\section*{Character of half-integer angular momentum: limits and scaling}

\subsection*{Conventions and closed form}

A multiplet of angular momentum $j$ has $N=2j+1$ states $|j,m\rangle$ with $m=-j,\dots,j$. Half-integer means $j=1/2,3/2,\dots$, so that $N$ is even. An active rotation by the angle $\varphi$, in radians, about the unit vector $\mathbf n$ is represented by $U=\exp(-i\varphi\,\mathbf n\cdot\mathbf J/\hbar)$, and the character $\chi_j$ is the trace of $U$ over the multiplet. Rotations by the same angle about different axes are conjugate, so we may take the axis along $z$. The trace is then a geometric series:
\begin{equation}\label{eq:chi}
\chi_j(\varphi)=\sum_{m=-j}^{j}e^{-im\varphi}=\frac{\sin[(j+\tfrac12)\varphi]}{\sin(\varphi/2)} .
\end{equation}
Where the denominator vanishes, the sum supplies the value; thus $\chi_j(0)=N$.

Adding $2\pi$ to the angle multiplies each term by $e^{-2\pi im}=(-1)^{2j}$, so $\chi_j(\varphi+2\pi)=(-1)^{2j}\chi_j(\varphi)$. The sum is even in $\varphi$, because the values of $m$ are symmetric about zero. For half-integer $j$ it follows that
\begin{equation}\label{eq:sign}
\chi_j(\varphi+2\pi)=-\chi_j(\varphi),\qquad \chi_j(2\pi)=-(2j+1),\qquad \chi_j(\pi)=0 .
\end{equation}
The last relation comes from $\chi_j(\pi)=-\chi_j(-\pi)=-\chi_j(\pi)$. The period is $4\pi$, and $\chi_j(2\pi-\varphi)=-\chi_j(\varphi)$, so the interval $0\le\varphi\le\pi$ determines the whole function. From here on $j$ is half-integer unless stated otherwise.

\subsection*{Dimensional analysis}

The eigenvalues of $J_z$ are $m\hbar$, so $\hbar$ cancels from $U$. The character depends on two pure numbers, $N$ and $\varphi$, and contains no energy, length or mass. The numerator of Eq.~\eqref{eq:chi} varies on the angular scale $1/N$ and the denominator on the scale of one radian. We therefore introduce the scaled angle
\begin{equation}
x=\frac{N\varphi}{2}
\end{equation}
and the normalised character $\chi_j/N$. The latter is an average of phase factors and lies between $-1$ and $1$.

\subsection*{Limits in the angle}

\paragraph{Near $0$ and $2\pi$.} Write $\chi_j/N$ as the average of $\cos m\varphi$ over the multiplet. With $\lambda=j(j+1)$, the averages of $m^2$ and $m^4$ are $\lambda/3$ and $\lambda(3\lambda-1)/15$. Expanding the cosine gives
\begin{equation}\label{eq:small}
\frac{\chi_j(\varphi)}{N}=1-\frac{\lambda}{6}\varphi^2+\frac{\lambda(3\lambda-1)}{360}\varphi^4+O(\varphi^6).
\end{equation}
For real $y$, $\cos y$ lies between $1-y^2/2$ and $1-y^2/2+y^4/24$. The error of stopping at the quadratic term therefore lies between zero and the quartic term, at any angle. Since $\lambda=(N^2-1)/4$, the quadratic term equals $-(1-N^{-2})x^2/6$, and the small-angle regime is $x\ll1$. By Eq.~\eqref{eq:sign}, the same series with the opposite overall sign describes the neighbourhood of $2\pi$.

\paragraph{Near $\pi$.} Put $\varphi=\pi+\delta$. Because $N/2$ is an integer,
\begin{equation}
\chi_j(\pi+\delta)=(-1)^{N/2}\,\frac{\sin(N\delta/2)}{\cos(\delta/2)}
=(-1)^{N/2}\,\frac{N\delta}{2}\left[1-\frac{N^2-3}{24}\,\delta^2+O(\delta^4)\right].
\end{equation}
The zero at $\pi$ is simple, and the magnitude of the slope there is $j+1/2$. The linear regime requires $N|\delta|\ll1$, so it narrows as $1/N$, like the peak at the origin.

\subsection*{Limits in $j$ and the crossover}

\paragraph{Small $j$.} The two lowest multiplets have
\begin{equation}
\chi_{1/2}=2\cos\frac{\varphi}{2},\qquad \chi_{3/2}=4\cos\varphi\,\cos\frac{\varphi}{2}.
\end{equation}
For general $j$ the first zero lies at $\varphi_0=2\pi/N$. For $j=1/2$ this is the zero at $\pi$ itself, and for $j=3/2$ it is the fourfold rotation $\pi/2$.

\paragraph{Large $j$ at fixed $x$.} Substituting $\varphi=2x/N$ and expanding the denominator gives
\begin{equation}\label{eq:sinc}
\frac{\chi_j}{N}=\frac{\sin x}{N\sin(x/N)}=\frac{\sin x}{x}\left[1+\frac{x^2}{6N^2}+O\!\left(\frac{x^4}{N^4}\right)\right].
\end{equation}
The normalised characters thus approach the single curve $\sin x/x$. The relative correction equals $\varphi^2/24$, which at a given angle does not depend on $j$.

\paragraph{Large $j$ at fixed angle.} For $0<\varphi\le\pi$, the sum and the quotient in Eq.~\eqref{eq:chi} each give a bound:
\begin{equation}\label{eq:bound}
|\chi_j(\varphi)|\le\min\left\{N,\ \frac{1}{\sin(\varphi/2)}\right\}.
\end{equation}
At fixed nonzero angle $\chi_j/N$ tends to zero with an envelope proportional to $1/N$, whereas it equals $1$ at $\varphi=0$. The limits $\varphi\to0$ and $N\to\infty$ therefore do not commute.

The bound of Eq.~\eqref{eq:bound} extends to a full turn through $\chi_j(2\pi-\varphi)=-\chi_j(\varphi)$, and the figure shows it for $N=8$, with both signs, together with the characters for $j=1/2$, $3/2$ and $7/2$. As $j$ grows, the peak at the origin becomes higher and narrower, while the oscillations beyond it stay within the same envelope $\pm1/\sin(\varphi/2)$. Each character starts at $N$, passes through zero at $\varphi=\pi$ and reaches $-N$ at $\varphi=2\pi$.

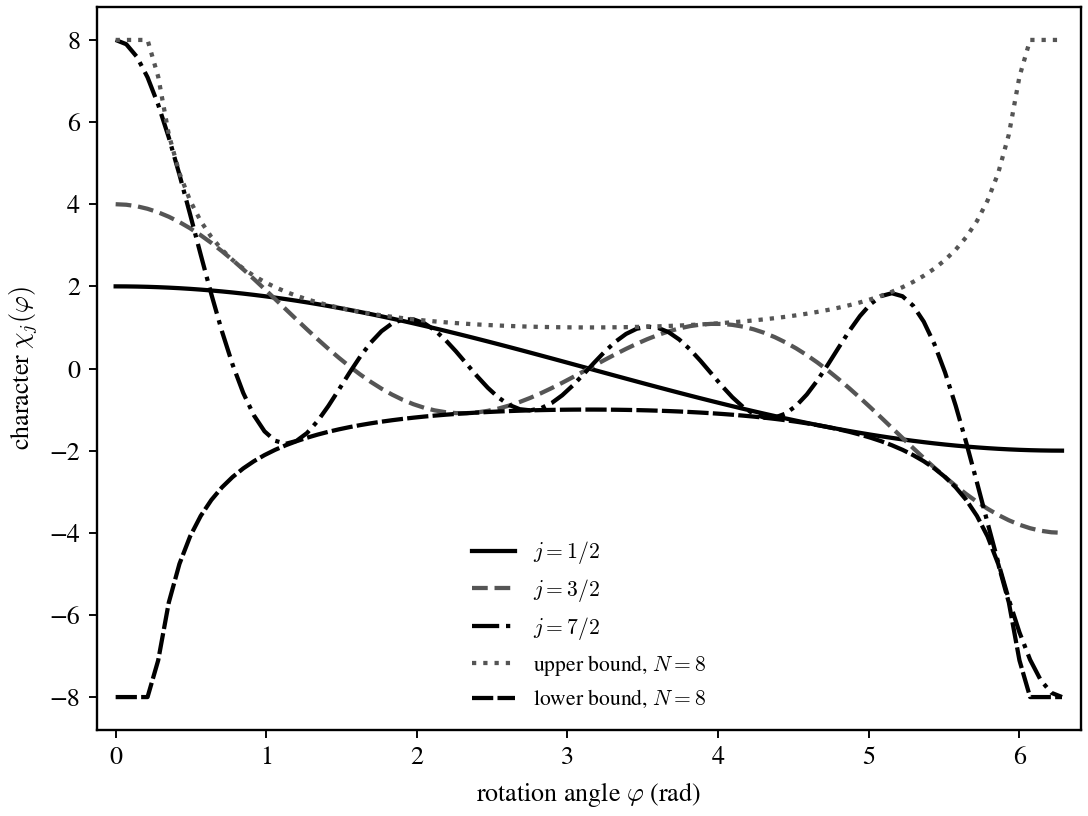

\paragraph{Crossover.} We define the crossover angle as the point where the two bounds meet:
\begin{equation}
\varphi_c=2\arcsin\frac1N=\frac2N+\frac{1}{3N^3}+O(N^{-5}).
\end{equation}
Well below $\varphi_c$ the character counts the states, and above it the character has a bound independent of $j$. For $j=3/2$ the crossover is at 0.505 rad, or 29.0$^\circ$. The table compares $\chi_{3/2}/4$ with Eq.~\eqref{eq:small} through the quadratic term and with Eq.~\eqref{eq:sinc} without and with its correction.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\varphi$ & $\chi_{3/2}/4$ & quadratic & $\sin x/x$ & corrected \\
\hline
$\pi/12$ & 0.9577 & 0.9572 & 0.9549 & 0.9577 \\
$\pi/6$ & 0.8365 & 0.8287 & 0.8270 & 0.8364 \\
$\pi/3$ & 0.4330 & 0.3146 & 0.4135 & 0.4324 \\
$2\pi/3$ & -0.2500 & -1.7416 & -0.2067 & -0.2445 \\
\hline
\end{tabular}
\end{center}

At the threefold angle the quadratic form has left the allowed interval, while the corrected scaling form is off by 2.2 percent.

\subsection*{Scaling of the cubic decomposition}

The cubic rotation group $O$ consists of the identity, eight rotations by $2\pi/3$, six by $\pi/2$ and nine by $\pi$. Its double group has 48 elements, since each rotation appears with the angles $\varphi$ and $\varphi+2\pi$. Spinor representations are those that change sign between the two. A product of two spinor characters does not change sign, so the orthogonality sums reduce to the 24 rotations with $0\le\varphi\le\pi$. The nine rotations by $\pi$ drop out by Eq.~\eqref{eq:sign}.

We call the $j=1/2$ representation $\Gamma_6$ and the $j=3/2$ representation $\Gamma_8$. Multiplying $\Gamma_6$ by the one-dimensional representation that is $-1$ on the fourfold rotations and on the six twofold rotations about face diagonals gives $\Gamma_7$. At the angles $(0,\,2\pi/3,\,\pi/2)$ the characters are
\begin{equation}
\Gamma_6:\ (2,\,1,\,\sqrt2),\qquad \Gamma_7:\ (2,\,1,\,-\sqrt2),\qquad \Gamma_8:\ (4,\,-1,\,0).
\end{equation}
Their norms are $(4+8+12)/24=1$ for the doublets and $(16+8)/24=1$ for the quartet, so all three are irreducible. Their squared dimensions add up to $48-24$, which completes the list of spinor representations.

Define $a=\chi_j(2\pi/3)=\sin(N\pi/3)/\sin(\pi/3)$ and $s=\chi_j(\pi/2)/\sqrt2=\sin(N\pi/4)$. For even $N$ each of these is $-1$, $0$ or $1$. Character orthogonality gives the multiplicities
\begin{equation}\label{eq:mult}
n_6=\frac{N}{12}+\frac a3+\frac s2,\qquad n_7=\frac{N}{12}+\frac a3-\frac s2,\qquad n_8=\frac N6-\frac a3 .
\end{equation}
The terms proportional to $N$ come from the identity. All other cubic rotations lie beyond the crossover, because $\varphi_c\le\pi/3$, and they supply the bounded corrections.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$j$ & $1/2$ & $3/2$ & $5/2$ & $7/2$ & $9/2$ & $11/2$ \\
\hline
$n_6$ & 1 & 0 & 0 & 1 & 1 & 1 \\
$n_7$ & 0 & 0 & 1 & 1 & 0 & 1 \\
$n_8$ & 0 & 1 & 1 & 1 & 2 & 2 \\
\hline
\end{tabular}
\end{center}

The number of irreducible components is $(N+a)/3$, which is one for $N=2$ and $N=4$ and at least two for $N\ge6$. By Schur's lemma, $j=3/2$ is thus the largest half-integer multiplet that a cubic perturbation cannot split. The corrections to $n_6$ and $n_7$ are at most $5/6$ in magnitude, so the leading term outweighs them for $N>10$, and all three representations occur for every $j\ge11/2$. The fraction of states in quartets is $4n_8/N=2/3-4a/(3N)$, which tends to $2/3$ at large $j$.

\subsection*{The $^2P_{3/2}$ level of K in a cubic site}

We model the $^2P$ term of K as one electron in a $p$ shell at a static site, and keep these six states. For the orbital momentum $l=1$, Eq.~\eqref{eq:chi} gives $3,0,1,-1$ at the angles $0,2\pi/3,\pi/2,\pi$. The norm is $(9+6+9)/24=1$, so a spin-independent cubic potential adds a constant, which we drop. Inversion, if the site has it, acts as $-1$ on all six states and adds a parity label.

With a tetragonal distortion of strength $D\ge0$, a magnetic field $B$ along the same fourfold axis $z$ and a spin $g$ factor taken as 2, the Hamiltonian is
\begin{equation}\label{eq:H}
H=\frac{2\Delta}{3\hbar^2}\,\mathbf L\cdot\mathbf S+D\left(\frac{L_z^2}{\hbar^2}-\frac23\right)+\frac{\mu_BB}{\hbar}(L_z+2S_z).
\end{equation}
At $D=B=0$ the quartet $^2P_{3/2}$ ($\Gamma_8$) lies at $\Delta/3$ and the doublet $^2P_{1/2}$ ($\Gamma_6$) at $-2\Delta/3$. We assume $\Delta=$ 7 meV, so the numbers below are those of the model. Energies in units of $\Delta$ depend on two ratios,
\begin{equation}
\eta=\frac{D}{\Delta},\qquad b=\frac{\mu_BB}{\Delta}.
\end{equation}

\paragraph{Distortion at zero field.} The Hamiltonian conserves $m$, and a twofold rotation about $x$ makes $m$ and $-m$ degenerate. The states $m=\pm3/2$ have the energy $\Delta(1+\eta)/3$. For $m=1/2$, in the basis $|m_l=0,\uparrow\rangle$, $|m_l=1,\downarrow\rangle$, the block and its eigenvalues are
\begin{equation}
\frac{\Delta}{3}\begin{pmatrix}-2\eta&\sqrt2\\ \sqrt2&\eta-1\end{pmatrix},\qquad
E_\pm=\Delta\left(-\frac{1+\eta}{6}\pm\frac r2\right),\qquad r=\sqrt{1-\frac{2\eta}{3}+\eta^2}.
\end{equation}
The quartet splits by the distance from $E_+$ up to the $m=\pm3/2$ level:
\begin{equation}\label{eq:gap}
G=\frac{\Delta}{2}(1+\eta-r)\simeq
\begin{cases}
\dfrac{2D}{3}\left(1-\dfrac{\eta}{3}\right), & \eta\ll1,\\[2ex]
\dfrac{2\Delta}{3}\left(1-\dfrac{1}{3\eta}\right), & \eta\gg1 .
\end{cases}
\end{equation}
The first line uses $r=1-\eta/3+4\eta^2/9+O(\eta^3)$, and the second follows because $G$ is symmetric under the exchange of $D$ and $\Delta$. The leading terms cross at $\eta=1$, where $G=(1-1/\sqrt3)\Delta=$ 2.96 meV.

The spin--orbit term equals $\Delta(P-2/3)$, where $P$ projects on $j=3/2$. By the Hellmann--Feynman theorem, the weight of $j=3/2$ in the state $E_+$ is
\begin{equation}
w=\frac23+\left(\frac{\partial E_+}{\partial\Delta}\right)_{D}=\frac12+\frac{1-\eta/3}{2r}.
\end{equation}
It behaves as $1-2\eta^2/9$ for small $\eta$ and as $1/3+4/(9\eta)$ for large $\eta$. An assumed distortion of 1 meV gives $G=$ 0.6335 meV, against 0.6349 meV from the first line of Eq.~\eqref{eq:gap}, and $w=$ 0.995. An assumed distortion of 50 meV gives $G=$ 4.439 meV, against 4.449 meV from the second line, and $w=$ 0.400. The upper four states keep the labels $m=\pm1/2,\pm3/2$, so the trace of a rotation about $z$ over them remains $\chi_{3/2}(\varphi)$ at any $\eta$.

\paragraph{The angle as a time.} For $\eta\ll1$ and $b\ll1$ we work to first order and project $H$ on the quartet. There $S_z$ acts as $J_z/3$, so the Zeeman energy is $m\hbar\omega$ with $\hbar\omega=4\mu_BB/3$. The distortion adds $D/3$ for $|m|=3/2$ and $-D/3$ for $|m|=1/2$. Let $A(t)$ be the average over the four states of the return amplitude $\langle m|e^{-iHt/\hbar}|m\rangle$, with energies measured from $\Delta/3$. For times short enough that the second-order energies build up little phase, $(\eta^2+b^2)\,t\Delta/\hbar\ll1$, summing the four phases gives
\begin{equation}\label{eq:A}
\operatorname{Re}A(t)=\cos\left(\frac{Dt}{3\hbar}\right)\frac{\chi_{3/2}(\omega t)}{4}.
\end{equation}
In the cubic site, $D=0$, the evolution is a rotation by $\varphi=\omega t$, and all its times scale as $1/B$. At $B=$ 1 T the crossover $\varphi_c$ is reached after 4.31 ps and the first zero after 13.4 ps. Every state of the quartet has changed sign after 53.6 ps and is restored after 107 ps.

With distortion, one turn lies within this range of times if also $\eta^2\ll b$. The value after one turn is then
\begin{equation}
\operatorname{Re}A(2\pi/\omega)=-\cos\frac{\pi D}{2\mu_BB}\simeq-1+\frac{\pi^2}{8}\left(\frac{D}{\mu_BB}\right)^2,
\end{equation}
where the expansion requires $D\ll\mu_BB$. This value first vanishes at $D=\mu_BB$, which is 0.0579 meV at the chosen field. For $D>4\mu_BB$ the cosine in Eq.~\eqref{eq:A} vanishes before the character does, and the first zero moves to the field-independent time $3\pi\hbar/(2D)$.

\paragraph{Leading correction in the field.} At $D=0$ the Zeeman term couples the $m=\pm1/2$ states of the quartet to the doublet with a matrix element of magnitude $\sqrt2\,\mu_BB/3$. In second order it raises both by $2b^2\Delta/9$, while the $m=\pm3/2$ states have no partner and receive no such shift. During one turn the shifted states gain an extra phase of magnitude
\begin{equation}
\frac{2b^2\Delta}{9\hbar}\,\frac{2\pi}{\omega}=\frac{\pi b}{3},
\end{equation}
which is 8.66 mrad at 1 T. The crossover $b=1$ lies at $\Delta/\mu_B=$ 121 T. The amplitude after one turn therefore approaches $\chi_{3/2}(2\pi)/4=-1$ in the window $D\ll\mu_BB\ll\Delta$.